## Appendix: Limits and scaling of the catenoid bridge between two domains

### Model and conventions

Two PMMA domains face each other across a polystyrene lamella of thickness $d$. A PMMA bridge crosses the lamella and joins them. The model rests on these premises:

- The interface between the two polymers is sharp and has a constant, isotropic tension $\gamma$.
- The bridge is axisymmetric, with a smooth profile $r(z)>0$ for $-d/2\le z\le d/2$.
- It is pinned on two coaxial rings of equal radius $R$, so $r(\pm d/2)=R$.
- The pressure is equal on both sides of the interface, and the volume of the bridge is free.

The reference state is the intact lamella, in which each ring is closed by a flat disc of area $\pi R^2$. The interface outside the rings is the same in both states. The energy of the bridge relative to the intact lamella is therefore

$$\Delta E=\gamma\,(A-2\pi R^2),\qquad A=2\pi\int_{-d/2}^{d/2} r\sqrt{1+r'^2}\,dz .$$

### Dimensional analysis

The lengths $R$ and $d$ form one dimensionless group, $\delta=d/R$. The tension multiplies the whole energy, so it cannot enter the stationary shape. With $a$ the neck radius,

$$\frac{a}{R}=\nu(\delta),\qquad \frac{\Delta E}{\gamma R^2}=g(\delta).$$

Temperature $T$ enters when energies are compared with $k_BT$. It adds a second group, $\Gamma=\gamma d^2/(k_BT)$.

### Stationary shapes and the limit

Stationarity of $A$ requires $r r''=1+r'^2$, which is the condition of zero mean curvature. It follows that

$$\frac{d}{dz}\frac{r}{\sqrt{1+r'^2}}=\frac{r'\,(1+r'^2-rr'')}{(1+r'^2)^{3/2}}=0 .$$

The conserved quantity equals the neck radius $a$. Integration gives a catenary, and the equal rings place its neck at $z=0$:

$$r(z)=a\cosh\frac{z}{a}.$$

With $u=d/(2a)$, the ring condition $R=a\cosh u$ becomes

$$\delta=\frac{2u}{\cosh u},\qquad \nu=\frac{1}{\cosh u},\qquad \frac{d\delta}{du}=\frac{2(1-u\tanh u)}{\cosh u}.$$

The product $u\tanh u$ rises steadily from zero without bound. Hence $\delta(u)$ has a single maximum, at

$$u_*\tanh u_*=1,\qquad \delta_*=2\sqrt{u_*^2-1},\qquad \nu_*=\frac{\sqrt{u_*^2-1}}{u_*}.$$

The values are $u_*=$ 1.1997, $\delta_*=$ 1.3255 and $\nu_*=$ 0.5524. There are two catenoids for $0<\delta<\delta_*$, one at $\delta=\delta_*$, and none for $\delta>\delta_*$. Beyond the limit no profile allowed by the premises is stationary.

The two solutions are labelled by their necks. The thick one, $a_+$, has $u<u_*$; the thin one, $a_-$, has $u>u_*$.

### Energy and stability

The area integral gives $A=2\pi a^2(u+\sinh u\cosh u)$, so

$$g=2\pi(1-\tanh u)\,[\,u(1+\tanh u)-1\,].$$

Differentiation with respect to $u$, followed by division by $d\delta/du$, yields

$$\frac{dg}{d\delta}=2\pi\nu,\qquad \left(\frac{\partial \Delta E}{\partial d}\right)_R=2\pi\gamma a .$$

The second relation is the axial tension that the bridge exerts on its rings.

For stability, let $\psi$ be a small normal displacement that vanishes on the rings. With $x=z/a$ and azimuth $\phi$, the principal curvatures are $\pm 1/(a\cosh^2x)$. The second-order change of area is then

$$\delta^2A=\frac12\int_0^{2\pi}\!d\phi\int_{-u}^{u}\!dx\,\left(\psi_x^2+\psi_\phi^2-\frac{2\psi^2}{\cosh^2x}\right).$$

The function $\chi=1-x\tanh x$ satisfies $\chi''+2\chi/\cosh^2x=0$.

- **Thick solution.** For $u<u_*$, $\chi$ is positive on the whole interval. Setting $\psi=\chi\eta$ and integrating by parts turns the integrand into $\chi^2(\eta_x^2+\eta_\phi^2)$. The second variation is positive for every nonzero $\psi$, so this solution is a local minimum to second order.
- **Thin solution.** For $u>u_*$, choose $\psi=u\tanh u-x\tanh x$, which vanishes at both ends and is positive between them. The $x$ integral becomes
$$-2(u\tanh u-1)\int_{-u}^{u}\frac{\psi}{\cosh^2x}\,dx<0 .$$
This solution is a saddle.

The energy gap between them at the same $\delta$ is $\Delta E_--\Delta E_+=\gamma R^2G$, with $G=g_--g_+$.

### Small separation or large rings: $\delta\to0$

**Thick neck.** Inverting $\delta=2u/\cosh u$ for small $u$ gives $u=\delta/2+\delta^3/16+O(\delta^5)$. Therefore

$$a_+=R\left[1-\frac{\delta^2}{8}+O(\delta^4)\right].$$

Integrating $dg/d\delta=2\pi\nu$ from $g_+(0)=-2\pi$ gives

$$\Delta E_+=2\pi\gamma R^2\left[-1+\delta-\frac{\delta^3}{24}+O(\delta^5)\right].$$

The three terms are the removed discs, the wall of a cylinder, and the area saved by the waist. At fixed $R$ the waist depth $R-a_+$ scales as $d^2$; at fixed $d$ it scales as $1/R$.

**Thin neck.** Here $u$ is large and $\delta\simeq4u e^{-u}$. With $L=\ln(4/\delta)$, iteration of $u=L+\ln u$ gives

$$u=L+\ln L+O\!\left(\frac{\ln L}{L}\right),\qquad a_-=\frac{d}{2u}.$$

Substituting $e^{-u}\simeq\delta/(4u)$ in $g$ gives

$$\Delta E_-\simeq\frac{\pi\gamma d^2}{2u}\left(1-\frac{1}{2u}\right).$$

At fixed $d$, both the neck and the energy of the saddle fall logarithmically as $R$ grows. At fixed $R$, the energy falls as $d^2$ divided by a logarithm. The gap follows as

$$G=2\pi(1-\delta)+O\!\left(\frac{\delta^2}{L}\right).$$

### Close to the limit: $\delta\to\delta_*$

Let $\varepsilon=1-\delta/\delta_*$. At the maximum $d^2\delta/du^2=-\delta_*$, so $\varepsilon=(u-u_*)^2/2$ to leading order. Since $d\nu/du=-\nu_*/u_*$ there,

$$\frac{a_\pm}{R}=\nu_*\left[1\pm\frac{\sqrt{2\varepsilon}}{u_*}+O(\varepsilon)\right].$$

The two necks merge with a square-root law. Integrating the difference of the slopes $2\pi\nu$ from $\delta$ to $\delta_*$ gives

$$G=\frac{16\sqrt2\,\pi}{3}\,\nu_*^2\,\varepsilon^{3/2}\,[1+O(\varepsilon)].$$

The correction has this order because the two solutions are one analytic function evaluated at $+\sqrt\varepsilon$ and $-\sqrt\varepsilon$, which makes $G$ odd in $\sqrt\varepsilon$.

At fixed $d$, the limit is approached by shrinking the rings to $R_*=d/\delta_*$. The neck is then $a_*=d/(2u_*)$. For $R<R_*$ there is no catenoid.

### Crossovers

**Energy of the bridge against two discs.** The factored form of $g$ vanishes at $u_0(1+\tanh u_0)=1$. Since $u_*>1$, the thin solution has $g>0$ throughout, and the zero belongs to the thick solution. It lies at $\delta_0=$ 1.0554. For $\delta<\delta_0$ the thick bridge has less energy than the discs. For $\delta_0<\delta<\delta_*$ it is still a local minimum, but it has more energy than the discs.

At which separations does a bridge have less energy than the two discs, and how far below the saddle does it lie? The plot shows $g=\Delta E/(\gamma R^2)$ for both catenoids against $\delta=d/R$; in these reduced units no other parameter has to be fixed. The thick solution rises through zero at $\delta_0$, while the thin one stays above zero, and the gap between them closes as they meet at $\delta_*=$ 1.33.

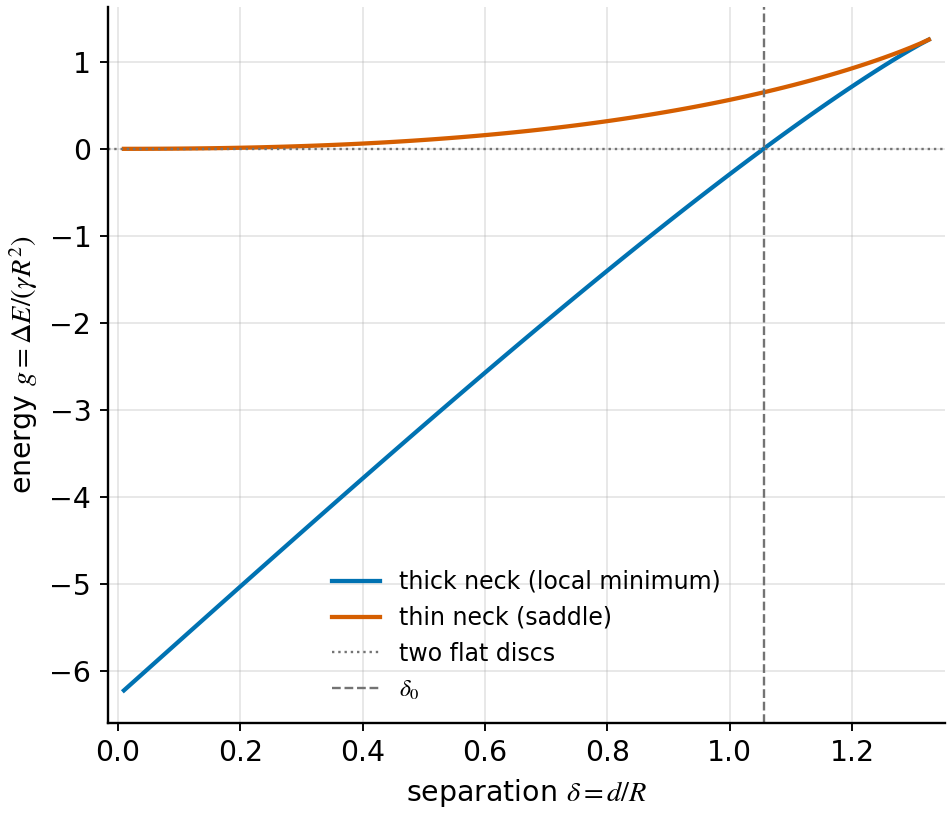

**Parabolic against square-root neck.** The leading forms $1-\delta^2/8$ and $\nu_*(1+\sqrt{2\varepsilon}/u_*)$ cross at $\delta_c=$ 1.00. Both give $a_+/R=$ 0.875 there, while the full solution gives 0.848.

**Gap against thermal energy.** At fixed $d$ the gap is $\gamma d^2G/\delta^2$. Because $dG/d\delta=-2\pi(\nu_+-\nu_-)<0$, the gap rises steadily with $R$ and equals $k_BT$ at one ring radius $R_T$. Two regimes follow.

For $\Gamma\gg1$ the crossing lies close to the limit:

$$R_T\simeq\frac{R_*}{1-\varepsilon_T},\qquad \varepsilon_T=\left(\frac{3u_*^2}{4\sqrt2\,\pi\,\Gamma}\right)^{2/3}.$$

For $\Gamma\ll1$ it lies at small $\delta$. The condition $2\pi\gamma R(R-d)\simeq k_BT$ then gives

$$R_T\simeq\sqrt{\frac{k_BT}{2\pi\gamma}}+\frac d2 .$$

The leading terms of the two laws, $R_*$ and $\sqrt{k_BT/(2\pi\gamma)}$, are equal at $\Gamma_c=\delta_*^2/(2\pi)=$ 0.280. Changing $\gamma$ or $T$ moves $R_T$ but leaves $R_*$, $a_*$ and $\delta_0$ unchanged.

### Numbers for a 14 nm lamella

For $d=$ 14 nm the geometry alone fixes three lengths:

| Quantity | Expression | Value (nm) |
|---|---|---|
| Smallest ring radius with a catenoid | $R_*=d/\delta_*$ | 10.6 |
| Neck radius at the limit | $a_*=d/(2u_*)$ | 5.83 |
| Ring radius of equal energy with two discs | $R_0=d/\delta_0$ | 13.3 |

Energies need two further parameters. The model uses an assumed tension of 1 mN/m and an assumed temperature of 500 K. These give $\Gamma=$ 28.4, which is more than ten times $\Gamma_c$, so the law for large $\Gamma$ applies. It yields $\varepsilon_T=$ 0.0418 and $R_T=$ 11.0 nm. At this radius the full expressions give a gap of 1.08 $k_BT$.

The full solutions for four chosen ring radii are:

| $R$ (nm) | $d/R$ | $a_+$ (nm) | $a_-$ (nm) | $\Delta E_+/(k_BT)$ | Gap$/(k_BT)$ |
|---|---|---|---|---|---|
| 11 | 1.27 | 7.48 | 4.64 | 18.3 | 1.00 |
| 12 | 1.17 | 9.21 | 3.93 | 11.6 | 6.17 |
| 16 | 0.875 | 14.2 | 2.94 | −36.2 | 50.9 |
| 32 | 0.438 | 31.2 | 2.03 | −528 | 539 |

The first two radii lie between $R_*$ and $R_0$: the bridge is a local minimum with more energy than the intact lamella. The last two lie above $R_0$, and the sign of $\Delta E_+$ is reversed. The energies scale in proportion to the assumed tension, whereas the neck radii do not depend on it.